## The fixed-node energy gradient as an integral over the node

**Conventions.** Hartree atomic units are used. The vector $\mathbf R$ collects the coordinates of all electrons, each with a fixed spin label, and $H=-\tfrac12\nabla^2+V(\mathbf R)$ with $V$ real and unchanged by permutations. The real trial function $\Psi_T(\mathbf R;p)$ changes sign when two electrons of like spin are exchanged. Its positive region is $\Omega$, its node is $\Sigma=\partial\Omega$, and $\mathbf n$ is the unit normal pointing out of $\Omega$.

The fixed-node energy $E_{\rm FN}$ is the lowest eigenvalue of $H$ in $\Omega$ for functions that vanish on $\Sigma$, and $\Phi\ge 0$ is its eigenfunction.

**Premises.** The region $\Omega$ is connected, or even permutations carry its components into each other; in the second case $\Phi$ is chosen invariant under them. Points of $\Sigma$ where $\nabla\Psi_T=0$ or where $V$ is singular contribute nothing to the surface integrals. Functions decay at infinity, and the derivatives written below exist.

### Problem 1: How fast does the node move?

Find the outward normal velocity $v_n$ of $\Sigma$ per unit change of $p$. Show that a Jastrow factor has no influence on it.

**Solution.** A point that stays on the node obeys $\Psi_T(\mathbf R(p);p)=0$. Differentiation gives

$$\partial_p\Psi_T+\nabla\Psi_T\cdot\frac{d\mathbf R}{dp}=0 .$$

Since $\Psi_T$ is positive inside $\Omega$, $\nabla\Psi_T=-|\nabla\Psi_T|\,\mathbf n$ on $\Sigma$. Hence

$$v_n=\frac{\partial_p\Psi_T}{|\nabla\Psi_T|}.$$

Now let $\Psi_T=e^{J}D$, with $J$ finite and differentiable at the node. On $\Sigma$, where $D=0$,

$$\partial_p\Psi_T=e^J\partial_pD,\qquad |\nabla\Psi_T|=e^J|\nabla D| .$$

The factor $e^J$ cancels in $v_n$. If $p$ occurs in $J$ alone, then $\partial_pD=0$ and the node stands still.

### Problem 2: How does the energy respond?

Derive $dE_{\rm FN}/dp$ from the motion of the boundary.

**Solution.** Write a dot for $\partial_p$ at fixed $\mathbf R$. Inside $\Omega$, differentiating $(H-E_{\rm FN})\Phi=0$ gives

$$(H-E_{\rm FN})\dot\Phi=\dot E_{\rm FN}\Phi .$$

On the moving boundary $\Phi$ stays zero, so $\dot\Phi=-v_n\,\partial_n\Phi$. Multiply the equation for $\dot\Phi$ by $\Phi$, integrate over $\Omega$ and apply Green's identity:

$$\dot E_{\rm FN}\int_\Omega\Phi^2=-\frac12\oint_\Sigma\left(\Phi\,\partial_n\dot\Phi-\dot\Phi\,\partial_n\Phi\right)dS=-\frac12\oint_\Sigma v_n(\partial_n\Phi)^2dS .$$

Because $\Phi$ is constant on $\Sigma$, $(\partial_n\Phi)^2=|\nabla\Phi|^2$. With Problem 1,

$$\boxed{\frac{dE_{\rm FN}}{dp}=-\frac12\,\frac{\displaystyle\oint_\Sigma|\nabla\Phi|^2\,\frac{\partial_p\Psi_T}{|\nabla\Psi_T|}\,dS}{\displaystyle\int_\Omega\Phi^2\,d\mathbf R}}$$

An outward motion lowers the energy. Jastrow parameters have zero gradient.

*Check.* Take one free particle and the function $e^{-pr}(p^2-r^2)$, whose positive region is a sphere of radius $p$. Here $v_n=1$, $\Phi=\sin(\pi r/p)/r$ and $|\nabla\Phi|^2=\pi^2/p^4$ on the surface. The formula gives

$$-\frac12\,\frac{4\pi p^2\,\pi^2/p^4}{2\pi p}=-\frac{\pi^2}{p^3},$$

which is the derivative of $E=\pi^2/(2p^2)$.

### Problem 3: What happens at the exact node?

Let $p$ preserve the antisymmetry of $\Psi_T$. Show that the gradient vanishes if $\Sigma$ is the node of an antisymmetric eigenfunction $\Psi_0$ of $H$.

**Solution.** Let $Q$ exchange two electrons of like spin. It maps $\Omega$ onto the negative region $\Omega'$ and maps $\Sigma$ onto itself. The function $\Phi'(\mathbf R)=\Phi(Q\mathbf R)$ is the nonnegative ground state in $\Omega'$.

Under $Q$, $|\nabla\Psi_T|$ is unchanged while $\partial_p\Psi_T$ changes sign. Substituting $\mathbf R\to Q\mathbf R$ in the surface integral therefore replaces $|\nabla\Phi|^2$ by $-|\nabla\Phi'|^2$. The mean of the two forms is

$$\frac{dE_{\rm FN}}{dp}=-\frac14\,\frac{\displaystyle\oint_\Sigma\left(|\nabla\Phi|^2-|\nabla\Phi'|^2\right)\frac{\partial_p\Psi_T}{|\nabla\Psi_T|}\,dS}{\displaystyle\int_\Omega\Phi^2\,d\mathbf R}.$$

The gradient thus measures the mismatch of slopes on the two sides of the node.

Choose the sign of $\Psi_0$ so that it is positive in $\Omega$. An eigenfunction that is positive in the region and zero on its boundary is the ground state there, so $\Phi=\Psi_0$ in $\Omega$ and $\Phi'=-\Psi_0$ in $\Omega'$, up to a common factor. The gradient of $\Psi_0$ is continuous across $\Sigma$, the two slopes agree, and the integral vanishes.

If this happens at $p=p_0$ and $E_{\rm FN}$ is twice differentiable there, then

$$E_{\rm FN}(p)-E_{\rm FN}(p_0)=\tfrac12E_{\rm FN}''(p_0)(p-p_0)^2+\dots$$

The node displacement is $v_n(p-p_0)$ to first order. The energy error therefore has no term linear in the displacement.

### Problem 4: A family of degenerate functions

Let $H=H_0+\lambda W$ and $\Psi_T=A+cB$, where $A$ and $B$ are orthonormal and antisymmetric, and both satisfy $H_0\psi=E_0\psi$. Evaluate the surface formula to first order in $\lambda$.

**Solution.** In $\Omega$ the function $\Psi_T$ is positive, vanishes on $\Sigma$ and solves the equation for $\lambda=0$. Hence $\Phi=\Psi_T+\lambda\Phi_1+\dots$ and $E_{\rm FN}=E_0+\lambda w+\dots$, with

$$(H_0-E_0)\Phi_1=(w-W)\Psi_T,\qquad \Phi_1=0\ \text{on}\ \Sigma,\qquad w=\frac{\int_\Omega W\Psi_T^2}{\int_\Omega\Psi_T^2}.$$

On $\Sigma$, $\partial_n\Psi_T=-|\nabla\Psi_T|$, so that

$$|\nabla\Phi|^2=|\nabla\Psi_T|^2-2\lambda|\nabla\Psi_T|\,\partial_n\Phi_1+\dots$$

The surface formula with $\partial_c\Psi_T=B$ becomes

$$\frac{dE_{\rm FN}}{dc}=\frac{-\frac12\oint_\Sigma B\,|\nabla\Psi_T|\,dS+\lambda\oint_\Sigma B\,\partial_n\Phi_1\,dS}{\int_\Omega\Phi^2}.$$

Green's identity for $B$ and $\Psi_T$, which share the energy $E_0$, makes the first integral zero. For $B$ and $\Phi_1$ it gives

$$\int_\Omega B(w-W)\Psi_T=-\frac12\oint_\Sigma B\,\partial_n\Phi_1\,dS .$$

Therefore, to first order,

$$\frac{dE_{\rm FN}}{dc}=2\lambda\,\frac{\int_\Omega B(W-w)\Psi_T}{\int_\Omega\Psi_T^2}.$$

The integrands are unchanged by $Q$, so each integral is half of that over all space. The result is the derivative of

$$w(c)=\frac{w_{AA}+2c\,w_{AB}+c^2w_{BB}}{1+c^2},\qquad w_{XY}=\langle X|W|Y\rangle .$$

*Check of the surface step.* On a line take $H_0=-\tfrac12d^2/dx^2$, $W=x$, and the single pocket $(0,\pi)$ of $\sin x+c\cos x$ at $c=0$. Here $\Phi_1=\tfrac12x(\pi-x)\cos x+\tfrac12x\sin x$. The surface terms sum to $-\pi/2$ and $\int\sin^2x\,dx=\pi/2$, so $dE_{\rm FN}/dc=-\lambda$. This agrees with the pocket moving to the left at unit rate in the potential $\lambda x$.

### Problem 5: The beryllium node and the $2p^2$ coefficient

Apply the result to Be, $Z=4$, with hydrogenic orbitals of charge $Z$ and the electron repulsion $W=\sum_{i<j}1/r_{ij}$ kept to first order ($\lambda=1$ at the end). Electrons 1, 2 have spin up and 3, 4 spin down. Find the slope at $c=0$, the best $c$, and the energy error.

**Solution.** *The trial function.* With $D_{ij}(a,b)=a(i)b(j)-b(i)a(j)$, set

$$A=\tfrac12D_{12}(1s,2s)\,D_{34}(1s,2s),\qquad B=\frac1{2\sqrt3}\sum_{k=x,y,z}D_{12}(1s,2p_k)\,D_{34}(1s,2p_k).$$

Both have $E_0=-5Z^2/4$ and are orthonormal, so Problem 4 applies.

*The node.* The ratio $2s/1s$ is proportional to $(1-Zr/2)e^{Zr/2}$, which decreases for all $r>0$. The node of $A$ is therefore $r_1=r_2$ or $r_3=r_4$. Its two positive pockets are exchanged by the even permutation $(12)(34)$. Where both equalities hold, $A=0$, while $B$ is a positive factor times $(\mathbf r_2-\mathbf r_1)\cdot(\mathbf r_4-\mathbf r_3)$. This takes both signs, so $c\neq0$ opens the crossing and joins the two positive pockets. For $c\ne0$ the positive region is taken to be connected, and the slope at $c=0$ is the limit from $c\neq0$.

*The matrix elements.* Let $x=Zr$, with the normalised radial functions

$$P_1=2xe^{-x},\qquad P_2=\tfrac{1}{\sqrt2}\,x\left(1-\tfrac x2\right)e^{-x/2},\qquad P_p=\frac{x^2e^{-x/2}}{2\sqrt6}.$$

For products $u=P_aP_b$ define

$$R_k[ab]\equiv R_k[ab,ab],\qquad R_k[u,v]=\int_0^1t^k\,dt\int_0^\infty\left[u(x)v(xt)+u(xt)v(x)\right]dx .$$

This is the $k$-th multipole term of $1/r_{ij}$ in units of $Z$ hartree, with $t$ the ratio of the smaller to the larger radius. Each pair has a direct term, and like-spin pairs also have an exchange term with a minus sign. The angular factor is $\tfrac12\int_{-1}^1y^2dy=\tfrac13$ for $1s$–$2p$ exchange. For the quadrupole term of the $2p^2$ pair it is $\tfrac32\int_{-1}^1y^2P_2(y)\,dy=\tfrac25$, where $P_2(y)$ is the Legendre polynomial. Thus

$$\begin{aligned}
w_{AA}/Z&=R_0[11]+R_0[22]+4R_0[11,22]-2R_0[12],\\
w_{BB}/Z&=R_0[11]+R_0[pp]+\tfrac25R_2[pp]+4R_0[11,pp]-\tfrac23R_1[1p],\\
w_{AB}/Z&=R_1[2p]/\sqrt3 .
\end{aligned}$$

| Element | Value in units of $Z$ hartree |
|---|---|
| $w_{AA}$ | 1.5710 |
| $w_{BB}$ | 1.7788 |
| $w_{AB}$ | 0.05074 |

*The slope.* Differentiating $w(c)$ gives

$$\frac{dE_{\rm FN}}{dc}=\frac{2\left[w_{AB}+c\,(w_{BB}-w_{AA})-c^2w_{AB}\right]}{(1+c^2)^2}.$$

At $c=0$ it is $2w_{AB}$, or 0.406 hartree. It is positive, so the energy falls as $c$ becomes negative.

*The best coefficient.* With $S=\sqrt{(w_{BB}-w_{AA})^2+4w_{AB}^2}$, the slope vanishes at the minimum

$$c_*=\frac{w_{BB}-w_{AA}-S}{2w_{AB}},$$

which is −0.231. The sign refers to the phases of $A$ and $B$ chosen above. The vector $(1,c_*)$ is the lower eigenvector of the matrix $w_{XY}$. By degenerate perturbation theory, $A+c_*B$ is then the zeroth-order $^1S$ eigenfunction formed from $1s^22s^2$ and $1s^22p^2$, and its node plays the role of the exact node in this model.

*The error.* The two eigenvalues of the matrix differ by $S$. Projecting $(1,c)$ on the upper eigenvector gives

$$E_{\rm FN}(c)-E_{\rm FN}(c_*)=\frac{S\,(c-c_*)^2}{(1+c^2)(1+c_*^2)} .$$

This is quadratic in $c-c_*$ to leading order, and hence in the node displacement, as Problem 3 requires. The model energies follow from $E_0+w(c)$:

| $c$ | $E_{\rm FN}$ (hartree) | Error (hartree) |
|---|---|---|
| $0$ | -13.7160 | 0.0469 |
| $c_*/2$ | -13.7513 | 0.0116 |
| $c_*$ | -13.7629 | 0 |

Halving the distance to $c_*$ reduces the error by a factor of 4.05. Multiplying $A+cB$ by a Jastrow factor leaves every entry unchanged, because the node is the same.

The energy error $E_{\rm FN}(c)-E_{\rm FN}(c_*)$ of the model is plotted against $c$ for $Z=4$, together with its leading term, which is quadratic in $c-c_*$. The two curves touch at the minimum, $c_*=$ −0.231, and stay close to each other up to $c=0$. Towards $c=-1$ the full error rises much more slowly than the quadratic term.

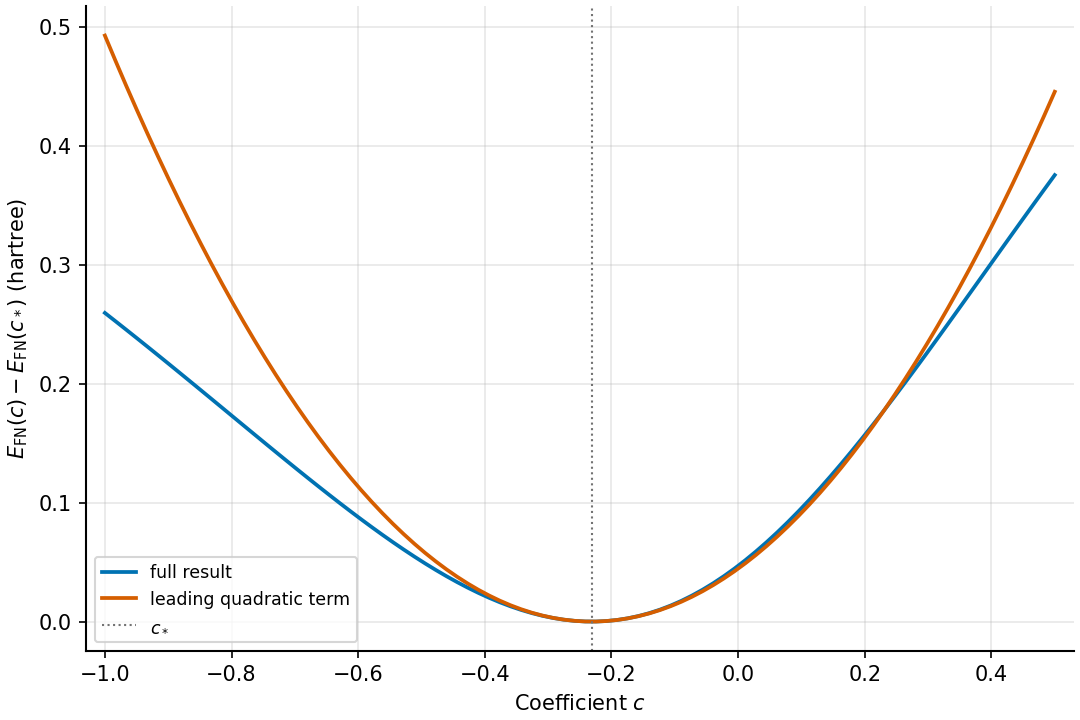

